Dear colleague,

The spacing of the reflectance fringes that you obtain by varying the absorber thickness is set by the vertical wave number in the film. Extinction damps the fringes and slightly displaces their minima. Here is a worked problem that separates these effects.

## Problem

A flat, strongly absorbing metal film, a model for a nickel absorber, lies on a multilayer mirror. Light of vacuum wavelength $\lambda$ = 13.5 nm arrives from vacuum at $\theta$ = 6° from the normal, with its electric field perpendicular to the plane of incidence.

The film has the assumed complex index $N=n+ik$, with $n$ = 0.95 and $k$ = 0.07. The mirror, seen from inside the film, has the assumed amplitude reflection coefficient $r_M$ = 0.8. All results below belong to this model.

Find

1. the thickness period of the interference,
2. the change that extinction makes to this period,
3. the damping of the interference per period,
4. the first two reflectance minima beyond a thickness of 30 nm.

## Solution

**Conventions and premises.** Fields vary as $e^{-i\omega t}$, so $k>0$ means absorption. The film is uniform and isotropic, with permeability $\mu_0$. The mirror, $\lambda$ and $\theta$ stay fixed while the thickness $d$ changes.

**The reflected amplitude.** The wave-vector component along the surface is conserved, so the component normal to it inside the film is $2\pi q/\lambda$, with

$$q=\sqrt{N^2-\sin^2\theta},\qquad \operatorname{Im}q>0 .$$

At the top of the film let the downward wave have amplitude $a$. The wave returned by the mirror then has amplitude $aw$ there, where

$$w=r_M\,e^{4\pi i q d/\lambda}.$$

For unit incident amplitude and reflected amplitude $r$, continuity of the tangential electric and magnetic fields gives

$$1+r=a(1+w),\qquad \cos\theta\,(1-r)=q\,a(1-w).$$

Eliminating $a$ yields

$$r=\frac{r_1+w}{1+r_1w},\qquad r_1=\frac{\cos\theta-q}{\cos\theta+q}.$$

Here $r_1$ is the reflection at the absorber top. The reflectance is $R=|r|^2$.

**The period.** Thickness enters through $w$ alone. Its phase advances by $2\pi$ when $4\pi\operatorname{Re}(q)\,d/\lambda$ does, hence

$$\boxed{P=\frac{\lambda}{2\operatorname{Re}\sqrt{N^2-\sin^2\theta}}}$$

To evaluate the root, put $u=n^2-k^2-\sin^2\theta$ and $v=2nk$. Then

$$\operatorname{Re}q=\sqrt{\frac{\sqrt{u^2+v^2}+u}{2}},\qquad \operatorname{Im}q=\frac{v}{2\operatorname{Re}q}.$$

The data give $\operatorname{Re}q$ = 0.9443 and $\operatorname{Im}q$ = 0.0704, both dimensionless. Therefore

$$P=\frac{13.5\ \text{nm}}{2\times 0.9443}=7.148\ \text{nm}.$$

**The effect of extinction on the period.** Setting $k=0$ at the same $n$ and $\theta$ gives a period longer by 2.4 × 10⁻⁴ nm. At normal incidence $q=N$, so $P=\lambda/(2n)$ and $k$ drops out of the period altogether.

**The damping.** One added period multiplies $w$ by the real factor

$$e^{-4\pi\operatorname{Im}(q)P/\lambda}=e^{-2\pi\operatorname{Im}q/\operatorname{Re}q}=0.626.$$

The reflectance therefore does not repeat itself: the phase of $w$ recurs, while its magnitude falls.

**The minima.** To first order in $w$, $r=r_1+(1-r_1^2)w$. Define

$$K=\frac{4\pi\operatorname{Re}q}{\lambda},\quad \gamma=\frac{4\pi\operatorname{Im}q}{\lambda},\quad A=|(1-r_1^2)r_M|,$$

and let $\varphi$ be the phase of $r_1^*(1-r_1^2)r_M$. Squaring this first-order amplitude gives

$$R\approx|r_1|^2+A^2e^{-2\gamma d}+2|r_1|A\,e^{-\gamma d}\cos(Kd+\varphi).$$

The last term is the interference. Setting $dR/dd=0$ gives

$$K\sin(Kd+\varphi)+\gamma\cos(Kd+\varphi)=-\frac{\gamma A}{|r_1|}e^{-\gamma d}.$$

With $\tan\delta=\gamma/K$, the minima lie at $Kd+\varphi+\delta=(2m+1)\pi+\varepsilon$, where $m$ is an integer and

$$\sin\varepsilon=\frac{\gamma A}{|r_1|\sqrt{K^2+\gamma^2}}\,e^{-\gamma d},\qquad 0<\varepsilon<\frac{\pi}{2}.$$

As $d$ grows, $\varepsilon$ decreases towards zero. Neighbouring minima are thus closer than $P$, and their spacing tends to $P$.

How do the fringes change as the absorber thickens? The plot shows the full reflectance and, for comparison, the first-order expression without its interference term, both at $\lambda$ = 13.5 nm, $\theta$ = 6°, $n$ = 0.95, $k$ = 0.07 and $r_M$ = 0.8. The fringes shrink about a falling background, and the vertical lines mark the two minima sought.

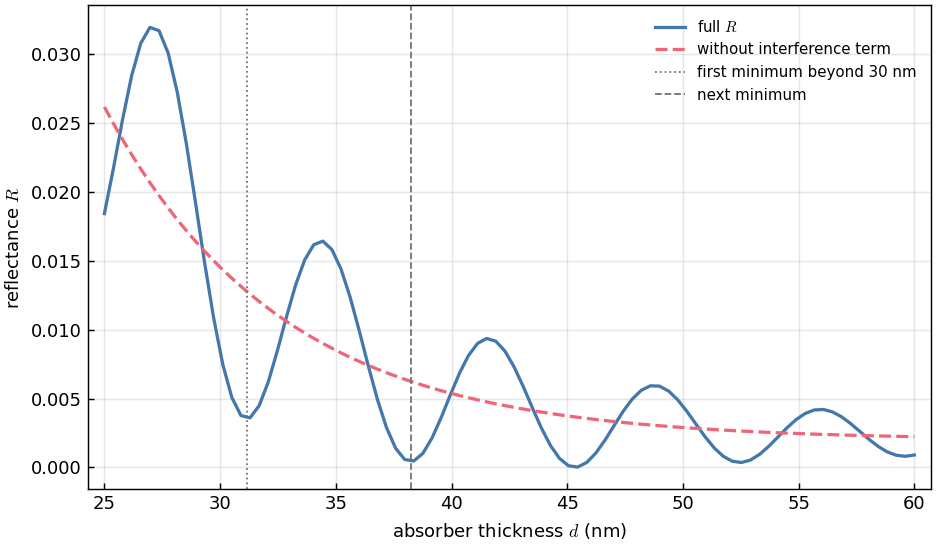

Minimising the full $R=|r|^2$ numerically, without the first-order step, gives:

| Quantity | Value |
|---|---|
| First minimum beyond 30 nm | 31.15 nm |
| Next minimum | 38.23 nm |
| Their spacing | 7.078 nm |
| Interference period $P$ | 7.148 nm |

If you infer $\operatorname{Re}q$ from $\lambda$ divided by twice the spacing of these two minima, you obtain 0.9536 instead of 0.9443. For this film, fit the damped expression for $R(d)$ to avoid that bias.